## Fermi energy, cyclotron mass and warping of a graphene channel

### The attempt, which is wrong

**Lecturer:** The attempt on the board is wrong, and so are the Fermi energy, mass and warping it arrives at. Read it out in full, with the lines numbered, so that we can find the fault.

**Student:** The model is a graphene channel with one orbital per atom. The orbitals are orthonormal, the site energies are zero, and nearest neighbours are coupled by $-t$. I assume a hopping $t$ = 2.7 eV and a bond length $a$ = 0.14 nm. The temperature is zero, and a gate puts a net electron density $n$ = 10¹² cm$^{-2}$ into the upper band.

**W1.** I measure $\mathbf q$ from a zone corner, label the valley by $\tau=\pm1$, and take $\varphi$ from the $q_x$ axis. To first order in $q$,

$$H=\hbar v(\tau q_x\sigma_x+q_y\sigma_y),\qquad v=\frac{3ta}{2\hbar},$$

and with the next order the energy is

$$|E|=\hbar vq-\tau\frac{3ta^2}{8}q^2\cos3\varphi .$$

**W2.** To leading order the Fermi contour is a circle of area $\pi k_F^2$. There are $1/(4\pi^2)$ wavevectors per unit area of sample and of $\mathbf k$ space, and each holds two spins:

$$n=2\,\frac{\pi k_F^2}{4\pi^2}\quad\Rightarrow\quad k_F=\sqrt{2\pi n}.$$

**W3.** Then $E_F=\hbar vk_F$ is 142 meV, and $m_c=\hbar k_F/v$ is 0.0337 $m_e$. On the circle of radius $k_F$ the warping term has the amplitude $w=(3ta^2/8)k_F^2$, which is 1.25 meV.

### The symptom

**Lecturer:** Which density of states would you use for this channel?

**Student:** Per unit area and energy, for the whole zone and both spins,

$$g(E)=\frac{2|E|}{\pi\hbar^2v^2}.$$

**Lecturer:** Fill it up to your Fermi energy.

**Student:** With $E_F=\hbar v\sqrt{2\pi n}$,

$$\int_0^{E_F}g(E)\,dE=\frac{E_F^2}{\pi\hbar^2v^2}=2n .$$

That is 2.00 × 10¹² cm$^{-2}$, twice what the gate supplied. But my results do agree with each other: $m_cv^2=E_F$, as a linear band requires.

**Lecturer:** Put $m_c=\hbar k_F/v$ into that relation. Both sides become $\hbar vk_F$, whatever value $k_F$ has. The relation tests W3 and says nothing about W2. The electron count does test W2, because it returns to the datum $n$.

**Student:** The count compares two formulas. Perhaps $g$ is twice too large and my $k_F$ is right.

**Lecturer:** A fair objection. So far we know that W2 and $g$ contradict each other. To decide between them we must count the states.

### The faulty line

**Lecturer:** The fault is in W2. The factor 2 there covers spin, and the area $\pi k_F^2$ covers one valley. The zone has two.

**Student:** Time reversal turns one valley into the other. Why count the same states twice?

**Lecturer:** A symmetry relates the two sets of states; it doesn't make them one set. Two wavevectors label the same Bloch states if they differ by a reciprocal lattice vector $\mathbf G$, which satisfies $e^{i\mathbf G\cdot\mathbf R}=1$ for every lattice vector $\mathbf R$. Take the corners

$$\mathbf K_\tau=\tau\left(\frac{4\pi}{3\sqrt3\,a},\,0\right)$$

and the lattice vector $\mathbf R=(\sqrt3\,a,0)$. Then

$$(\mathbf K_+-\mathbf K_-)\cdot\mathbf R=\frac{8\pi}{3},$$

which is not a multiple of $2\pi$. The valleys are distinct, and each has its own electrons.

**Student:** By that reasoning I should count six, since the hexagonal zone has six corners.

**Lecturer:** Look at how much of each cone lies inside the hexagon. The interior angle at a corner is $120^\circ$, a third of a full turn. Six thirds make two full cones. Equivalently, the six corners fall into two classes, and the three corners of a class differ by reciprocal lattice vectors.

### The mended derivation

**Student:** Then derive it from the lattice, including W1. I no longer trust any line.

**Lecturer:** Let the vectors from an A atom to its B neighbours be

$$\boldsymbol\delta_1=a(0,1),\qquad \boldsymbol\delta_{2,3}=a\left(\pm\tfrac{\sqrt3}{2},-\tfrac12\right).$$

With Bloch phases taken at the atomic positions, the AB element of the Hamiltonian is $-tf(\mathbf k)$, where $f=\sum_je^{i\mathbf k\cdot\boldsymbol\delta_j}$. The diagonal is zero, so the energies are $\pm t|f|$. At $\mathbf k=\mathbf K_\tau+\mathbf q$,

$$f=e^{iq_ya}+2e^{-iq_ya/2}\cos\left(\frac{2\pi\tau}{3}+\frac{\sqrt3\,q_xa}{2}\right).$$

At $\mathbf q=0$ this is $1+2\cos(2\pi/3)=0$, so the bands touch. Now write $z=q_x+i\tau q_y=qe^{i\tau\varphi}$ and expand to second order:

$$f=-\frac{3a}{2}\,\tau z^*+\frac{3a^2}{8}\,z^2+O(a^3q^3).$$

**Student:** The first term gives $-tf=\frac{3ta}{2}(\tau q_x-iq_y)$. That is the AB element of $\hbar v(\tau q_x\sigma_x+q_y\sigma_y)$, so my Hamiltonian and velocity survive. What about the sign of the warping?

**Lecturer:** It comes from the cross term in the squared modulus:

$$|f|^2=\frac{9a^2q^2}{4}-\frac{9a^3q^3}{8}\,\tau\cos3\varphi+O(a^4q^4).$$

Taking the root and multiplying by $t$ gives

$$|E|=\frac{3ta}{2}q-\tau\frac{3ta^2}{8}q^2\cos3\varphi+O(ta^3q^3).$$

W1 stands, with the sign you wrote.

**Student:** But then the Fermi contour is not a circle. Could the missing factor of two hide in its area?

**Lecturer:** Work out the area. Set $k=|E|/(\hbar v)$ and solve for the radius:

$$q(\varphi)=k+\tau\frac a4k^2\cos3\varphi+O(a^2k^3).$$

The area of the contour is

$$S=\frac12\int_0^{2\pi}q^2\,d\varphi=\pi k^2+O(a^2k^4),$$

because the term linear in $\cos3\varphi$ integrates to zero. The first warping correction changes the shape and leaves the area alone. To this order, two spins and two valleys give

$$n=2\cdot2\cdot\frac{\pi k_F^2}{4\pi^2}=\frac{k_F^2}{\pi}\quad\Rightarrow\quad k_F=\sqrt{\pi n}.$$

**Student:** You have put the second 2 in by hand. Show me a count that never mentions valleys.

**Lecturer:** Average $e^{-b|f|}$ over the whole zone, with a large number $b$. The weight is concentrated where $|f|$ is small, so the average measures how many cones there are. One full cone, with $|f|=3aq/2$ and zone area $\Omega=8\pi^2/(3\sqrt3\,a^2)$, contributes

$$\frac1\Omega\int_0^\infty2\pi q\,e^{-3abq/2}\,dq=\frac{1}{\sqrt3\,\pi b^2}.$$

For the full lattice function, use the phases $\theta_1=\mathbf k\cdot(\boldsymbol\delta_2-\boldsymbol\delta_1)$ and $\theta_2=\mathbf k\cdot(\boldsymbol\delta_3-\boldsymbol\delta_1)$. Each runs over $2\pi$ as $\mathbf k$ covers the zone, and

$$|f|^2=3+2\cos\theta_1+2\cos\theta_2+2\cos(\theta_1-\theta_2).$$

Take $b$ = 10 and a uniform grid of 40 values for each phase, starting from zero. The average divided by the one-cone contribution is 2.00.

**Student:** One valley would have given 1. This is within 5 per cent of 2, so the second valley is in the lattice and my W2 left it out. Does your density of states now follow?

**Lecturer:** Yes. Filling the upper band to energy $E$ gives $n(E)=E^2/(\pi\hbar^2v^2)$. Its derivative is $2E/(\pi\hbar^2v^2)$, and the symmetry of the energies $\pm t|f|$ replaces $E$ by $|E|$ for the lower band. Filling this $g$ to $E_F=\hbar v\sqrt{\pi n}$ returns $n$, so the symptom is gone.

**Student:** And the mass? A linear band has no curvature along $q$ from which to take one.

**Lecturer:** The cyclotron mass is defined by the contour area, not by that curvature:

$$m_c=\frac{\hbar^2}{2\pi}\frac{dS}{dE}.$$

To leading order $S=\pi E^2/(\hbar v)^2$, so $m_c=E/v^2$. At the Fermi energy this becomes

$$m_c=\frac{\hbar k_F}{v}=\frac{\hbar\sqrt{\pi n}}{v}.$$

### The size of the error

**Student:** Then I lost a factor $\sqrt2$ everywhere, and I can divide all my results by it.

**Lecturer:** Check the power of $k_F$ in each result first. The velocity does not contain $k_F$, so it keeps its value, 8.61 × 10⁵ m/s in this model. The Fermi energy and the mass are linear in $k_F$. The warping amplitude is quadratic.

| Quantity | Wrong | Mended | Wrong / mended |
|---|---|---|---|
| $k_F$ (nm$^{-1}$) | 0.251 | 0.177 | $\sqrt2$ |
| $E_F$ (meV) | 142 | 100 | $\sqrt2$ |
| $m_c/m_e$ | 0.0337 | 0.0238 | $\sqrt2$ |
| $w$ (meV) | 1.25 | 0.623 | 2 |

The Fermi energy is too high by 41.6 meV. It and the mass are each too large by 41.4 per cent, while the warping amplitude is too large by a factor of 2. These values belong to the model with the assumed $t$ and $a$.

The plot below shows the wrong and the mended Fermi energy against the net electron density, with $t$ = 2.7 eV and $a$ = 0.14 nm held fixed. Both curves rise as $\sqrt n$, so their ratio stays at $\sqrt2$ while the gap between them widens with density.

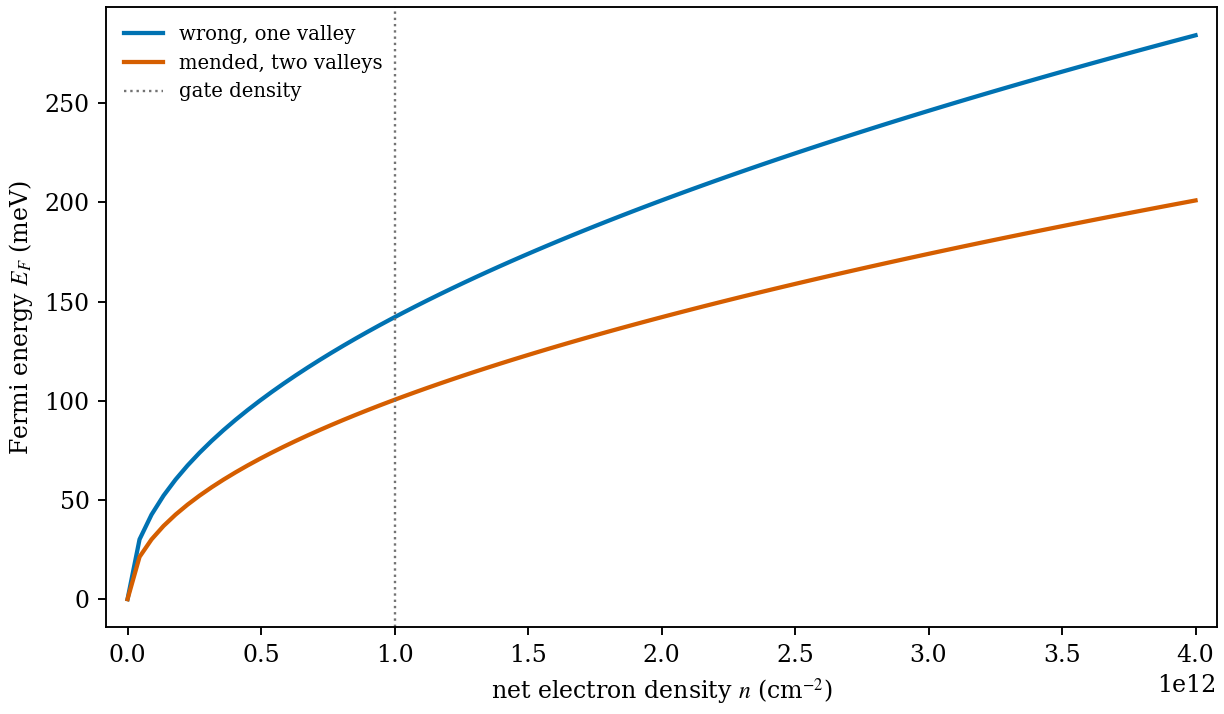

**Student:** Can the mended warping be checked without the expansion?

**Lecturer:** Use the lattice energy $t|f|$ in the valley $\tau=+1$, at the mended radius $k_F$. The expansion gives $\hbar vk_F+w$ at $\varphi=\pi$ and $\hbar vk_F-w$ at $\varphi=0$, so half the difference should be $w$. The lattice energies give 0.623 meV for that half-difference, which agrees with the mended entry to within 1 per cent. Your entry is twice the mended one and fails the same test.

**Student:** So W2 should read: two spins, two valleys, $n=k_F^2/\pi$.

**Lecturer:** Yes, and the results that follow from it are

$$k_F=\sqrt{\pi n},\qquad E_F=\hbar v\sqrt{\pi n},\qquad m_c=\frac{\hbar\sqrt{\pi n}}{v}.$$

They hold to leading order in $ak_F$, for the nearest-neighbour model at zero temperature with both spins and both valleys equally filled.